# Phason band of a relaxed one-dimensional moiré lattice

## The model and the claim

Take a stack of two two-dimensional semiconductor channel layers whose lattices are mismatched along $x$ alone. All displacements point along $x$ and depend on $x$ and time $t$ alone. Layer $j$ has displacement $u_j$, areal mass density $\rho_j$ and stiffness $Y_j$ (force per width). The registry is $u=u_2-u_1+\varepsilon x$, where the constant $\varepsilon$ is the mismatch. The layers interact through the energy per area

$$V(u)=V_0\left[1-\cos\frac{2\pi u}{a}\right],\qquad V_0>0 .$$

Newton's law gives

$$\rho_2\ddot u_2=Y_2\partial_x^2u_2-V'(u),\qquad \rho_1\ddot u_1=Y_1\partial_x^2u_1+V'(u).$$

**Predict:** when do these two equations give a closed equation for $u$?

When both layers have the same ratio $Y_j/\rho_j=c^2$, which is a premise from here on. Divide each equation by its density and subtract. The term $\varepsilon x$ has no second derivative, so

$$\rho\,\ddot u=Y\partial_x^2u-V'(u),\qquad \frac1\rho=\frac1{\rho_1}+\frac1{\rho_2},\qquad Y=\rho c^2. \tag{1}$$

The moiré period $L$ is the distance over which $u$ grows by $a$. It is held fixed. Write $\varphi=2\pi u/a$ and let $K(k)$ be the complete elliptic integral of the first kind with modulus $k$, where $0<k<1$:

$$K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}} .$$

The result to be derived twice is

$$l=\frac{a}{2\pi}\sqrt{\frac{Y}{V_0}},\qquad L=2klK(k),$$

$$\lambda\equiv\frac{\omega^2l^2}{c^2}\in\left[0,\frac{1-k^2}{k^2}\right]\quad\text{or}\quad\lambda\ge\frac1{k^2}.$$

Here $l$ is the wall width, defined as the decay length of the tail of an isolated wall. The lower band is the phason band, which starts from uniform sliding of the wall pattern.

## Route 1: harmonics of the wall phase

### Step 1. The static pattern

At rest, (1) reads $Y\partial_x^2u=(2\pi V_0/a)\sin(2\pi u/a)$. With $\xi=x/l$ and the stated $l$, this becomes

$$\varphi_{\xi\xi}=\sin\varphi .$$

Try $\varphi=\pi+2\theta(\xi)$ with

$$\frac{d\theta}{d\xi}=\frac{\Delta}{k},\qquad \Delta=\sqrt{1-k^2\sin^2\theta}.$$

Then $\varphi_{\xi\xi}=k^{-2}\,d(\Delta^2)/d\theta=-\sin2\theta=\sin\varphi$, so the trial form is a solution. It is the Jacobi amplitude, $\theta=\mathrm{am}(\xi/k,k)$.

**Predict:** by how much must $\theta$ grow in one moiré period?

Since $\varphi$ grows by $2\pi$, $\theta$ grows by $\pi$. The amplitude $\mathrm{am}(z,k)$ grows by $\pi$ when $z$ grows by twice $K(k)$, hence $L=2klK(k)$, which is the stated period. Because $kK(k)$ rises from 0 to infinity on $0<k<1$, each $L$ fixes one $k$.

For $k\to1$ the walls separate, and the solution centred at $x=0$ tends to $u=(2a/\pi)\arctan e^{x/l}$. Its tail for $x\to-\infty$ is proportional to $e^{x/l}$, so $l$ is the wall width as defined.

### Step 2. The fluctuation equation

Insert $u=u_0(x)+\psi(x)e^{-i\omega t}$ into (1), where $u_0$ is the static pattern, and keep first order in $\psi$:

$$-\psi_{\xi\xi}+\cos\varphi\,\psi=\lambda\psi. \tag{2}$$

Now $\cos\varphi=-\cos2\theta=2\sin^2\theta-1$. Use $\theta$ as the coordinate and multiply by $k^2$:

$$A\psi\equiv-\Delta^2\psi_{\theta\theta}-\tfrac12(\Delta^2)_\theta\psi_\theta+2k^2\sin^2\theta\,\psi=h\psi,\qquad h=k^2(1+\lambda). \tag{3}$$

In the variable $z=\xi/k$ this is the Lamé equation $-\psi_{zz}+2k^2\mathrm{sn}^2(z)\,\psi=h\psi$.

**Predict:** which harmonics does $A$ couple to $e^{im\theta}$?

The coefficients contain harmonics 0 and $\pm2$, so $m$ couples to $m$ and $m\pm2$:

$$Ae^{im\theta}=\left[k^2+\left(1-\tfrac{k^2}{2}\right)m^2\right]e^{im\theta}+\tfrac{k^2}{4}(m-1)(m+2)e^{i(m+2)\theta}+\tfrac{k^2}{4}(m+1)(m-2)e^{i(m-2)\theta}.$$

One moiré period is $\theta\to\theta+\pi$. Even $m$ therefore gives functions periodic over $L$, and odd $m$ gives antiperiodic ones. By Floquet theory, these two classes supply all band edges.

### Step 3. Even harmonics

**Predict:** what flows into $m=0$ from $m=\pm2$?

Nothing: the factor $(m-2)$ vanishes at $m=2$, and $(m+2)$ vanishes at $m=-2$. For an eigenfunction with coefficients $c_m$, the row $m=0$ reads $(k^2-h)c_0=0$.

- If $h\ne k^2$, then $c_0=0$. The parts with $m\ge2$ and $m\le-2$ obey separate equations. A nonzero part and its mirror image under $m\to-m$ are two independent solutions, so $h$ is doubly degenerate.
- The value $h=k^2$ belongs to $\psi=\Delta$. Indeed $\Delta=k\varphi_\xi/2$, and differentiating $\varphi_{\xi\xi}=\sin\varphi$ shows that $\varphi_\xi$ solves (2) with $\lambda=0$.

### Step 4. Odd harmonics

Here the factor $(m-1)$ stops the flow from 1 to 3, and $(m+1)$ stops it from $-1$ to $-3$. The pair $m=\pm1$ is thus closed, with matrix

$$\begin{pmatrix}1+k^2/2&-k^2/2\\-k^2/2&1+k^2/2\end{pmatrix}.$$

Its eigenvalues are $h=1$, with $\psi=\cos\theta$, and $h=1+k^2$, with $\psi=\sin\theta$.

**Predict:** are the other odd eigenvalues single or double?

Double. For any other $h$, an eigenfunction must have a nonzero part with $m\ge3$ or $m\le-3$. Keep one such part, set the opposite part to zero, and solve the two rows $m=\pm1$ for $c_{\pm1}$. This is possible because $h$ is not an eigenvalue of the matrix. The outcome and its mirror image are independent.

### Step 5. Order the edges

Hill's oscillation theorem, valid for a real periodic potential, says that the lowest edge has a solution without zeros and that the two edges of gap number $n$ have solutions with $n$ zeros per period. $\Delta$ has no zero; $\cos\theta$ and $\sin\theta$ each have one. So $h=k^2$ is the bottom, and $h=1$ and $h=1+k^2$ bound the first gap. Every later pair of edges coincides, which closes its gap. With $\lambda=h/k^2-1$,

$$\lambda\in\left[0,\frac{1-k^2}{k^2}\right]\quad\text{or}\quad\lambda\ge\frac1{k^2}.$$

The mode at $\lambda=0$ is $\psi\propto\partial_xu_0$, the change of $u_0$ under a small shift of the whole pattern. It is periodic over $L$, so the lower band reaches zero frequency at zero Bloch wave number: it is the gapless sliding mode.

## Route 2: the product of two Bloch waves

This route needs neither the Jacobi amplitude nor a Fourier series.

### Step 1. Energy balance gives the width and the period

Multiply the static form of (1) by $\partial_xu$ and integrate:

$$\tfrac12Y(\partial_xu)^2-V(u)=bV_0 .$$

For a steadily growing $u$ the constant $b$ is positive. In terms of $\varphi$,

$$(\partial_x\varphi)^2=\frac{4\pi^2V_0}{a^2Y}\,2(1+b-\cos\varphi).$$

The prefactor is an inverse length squared, $1/l^2$ with the stated $l$. For $b\to0$ and small $\varphi$ the equation becomes $\partial_x\varphi=\varphi/l$, so the tail of an isolated wall decays over $l$.

**Predict:** how does this equation give $L$ without being solved for $\varphi(x)$?

Integrate $dx$ over one turn of $\varphi$:

$$\frac Ll=\int_0^{2\pi}\frac{d\varphi}{\sqrt{2(1+b-\cos\varphi)}} .$$

Put $\varphi=\pi+2\theta$ and define $k^2=2/(2+b)$. The root becomes $(2/k)\sqrt{1-k^2\sin^2\theta}$, and the integral is $2kK(k)$. Again $L=2klK(k)$.

### Step 2. An equation for the product

From here a prime means $d/d\xi$. The energy of a small fluctuation $\psi$, to second order, has the density $\frac12Y(\partial_x\psi)^2+\frac12V''(u_0)\psi^2$. With the kinetic energy density $\frac12\rho\dot\psi^2$, its normal modes obey

$$\psi''=(w-\lambda)\psi,\qquad w=\cos\varphi .$$

Let $\psi_1,\psi_2$ be two solutions and $\Lambda=\psi_1\psi_2$. Then $\Lambda''=2(w-\lambda)\Lambda+2\psi_1'\psi_2'$ and $(\psi_1'\psi_2')'=(w-\lambda)\Lambda'$, so

$$\Lambda'''=4(w-\lambda)\Lambda'+2w'\Lambda. \tag{4}$$

The squared Wronskian $D=(\psi_1\psi_2'-\psi_1'\psi_2)^2$ is constant and equals

$$D=\Lambda'^2-2\Lambda\Lambda''+4(w-\lambda)\Lambda^2. \tag{5}$$

**Predict:** what simple periodic function could solve (4)?

Energy balance gives

$$w'^2=2(1-w^2)(1+b-w),$$

$$w''=3w^2-2(1+b)w-1,\qquad w'''=[6w-2(1+b)]w' .$$

This suggests $\Lambda=w+s$ with constant $s$. Equation (4) then requires $6w-2(1+b)=6w-4\lambda+2s$, so

$$\Lambda=\cos\varphi+2\lambda-1-b .$$

### Step 3. Evaluate the constant

**Predict:** at which value of $w$ is (5) easiest to evaluate?

At $w_0=1+b-2\lambda$, where $\Lambda=0$ and $D=w'^2$. Inserting the energy balance makes (5) a polynomial in $w$ that does not depend on $w$, so $w_0$ may be used even outside $[-1,1]$:

$$D=2(1-w_0^2)(1+b-w_0)=-16\,\lambda\left(\lambda-\frac b2\right)\left(\lambda-1-\frac b2\right).$$

### Step 4. The sign of $D$ separates bands from gaps

*If $D<0$, $\lambda$ lies in a band.* By (5), a zero of $\Lambda$ would give $D=\Lambda'^2\ge0$, so $\Lambda$ has no zero. The functions

$$\psi_\pm=\sqrt{|\Lambda|}\,\exp\left(\pm\frac i2\int\frac{\sqrt{|D|}}{\Lambda}\,d\xi\right)$$

solve the fluctuation equation, as two differentiations and (5) confirm. They are independent and bounded.

*If $D>0$, $\lambda$ lies in a gap.* By Floquet theory, bands consist, apart from isolated points, of values of $\lambda$ with Bloch factors $e^{\pm i\chi}$ that are not real. The Bloch waves there are $\psi$ and $\bar\psi$. Equation (4) has the solutions $\psi^2$, $\psi\bar\psi$ and $\bar\psi^2$, with factors $e^{2i\chi}$, 1 and $e^{-2i\chi}$. Its periodic solution is thus unique up to a constant, and $\Lambda$ is a real multiple of $|\psi|^2$. The Wronskian of $\psi$ and $\bar\psi$ is imaginary and nonzero, so $D<0$. An interval with $D>0$ therefore contains no band.

**Predict:** where is $D$ negative?

For $0<\lambda<b/2$ and for $\lambda>1+b/2$. The definition of $k$ gives $b/2=(1-k^2)/k^2$ and $1+b/2=1/k^2$. With their end points, these are the two bands of Route 1.

At $\lambda=0$ the product is $\Lambda=-\varphi'^2/2$, a multiple of the square of $\varphi'$. This periodic solution is again the uniform shift of the pattern.

## What each route assumes

Both routes assume classical, undamped, linear elasticity in a continuum, a single cosine for $V$, equal $Y_j/\rho_j$ in the two layers, a fixed $L$, and small fluctuations that depend on $x$ and $t$ alone.

| | Route 1 | Route 2 |
|---|---|---|
| Static input | the Jacobi amplitude and its growth by $\pi$ per moiré period | the energy balance |
| Theorems | Floquet theory and Hill's oscillation theorem | Floquet theory |
| Special feature used | couplings between harmonics vanish at $m=\pm1$ and $m=\pm2$ | $w'^2$ is a cubic in $w$, so $\Lambda$ can be linear in $w$ |
| How higher gaps are excluded | all remaining edges are double | $D$ has three roots |

## Put numbers in

Consider a model stack with these assumed parameters: $a=$ 0.3 nm, $V_0=$ 0.01 J/m², and for each layer a stiffness of 120 N/m and a density of 3 × 10⁻⁶ kg/m². The assumed moiré period is 15 nm.

For equal layers, $Y$ and $\rho$ are half the layer values. Then $c=$ 6.32 km/s and $l=$ 3.70 nm, and $L=2klK(k)$ gives $k=$ 0.896. The phason band of the model runs from zero to $\hbar\omega=$ 0.558 meV, and the upper band starts at 1.26 meV.

**Predict:** what happens to the top of the phason band if $L$ doubles while $l$ stays fixed?

A longer period needs a larger $k$, so $(1-k^2)/k^2$ falls. The top drops to 0.0777 meV. As $L/l\to\infty$, $k\to1$: the phason band narrows to zero frequency, and the upper band starts at $\omega=c/l$.

Doubling $L$ at fixed $l$ is the step between the two vertical lines in the plot, which shows the two edges of the gap against the moiré period, with $l=$ 3.70 nm and $c=$ 6.32 km/s held fixed. The phason band fills the range from zero up to the lower curve, and the upper band begins at the upper curve. As $L$ grows, the lower curve falls towards zero while the upper one levels off at $\hbar c/l=$ 1.13 meV.

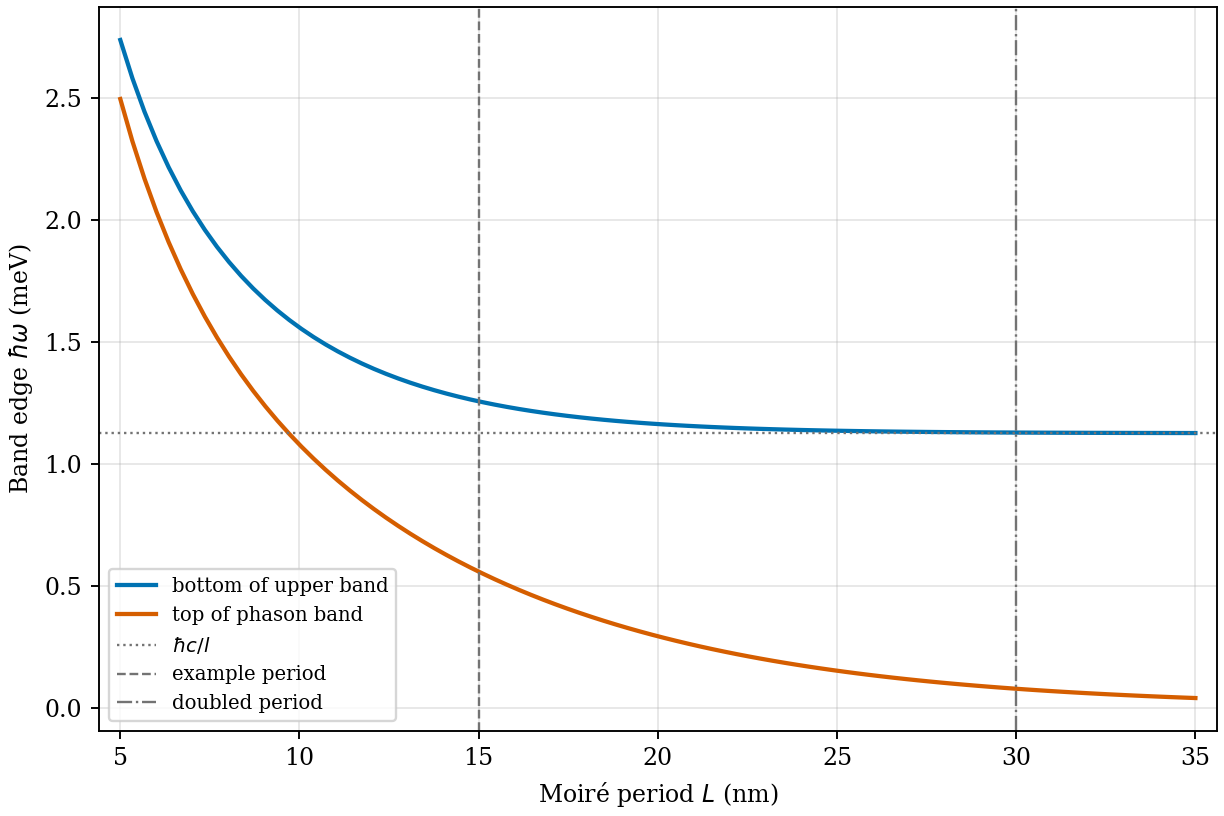

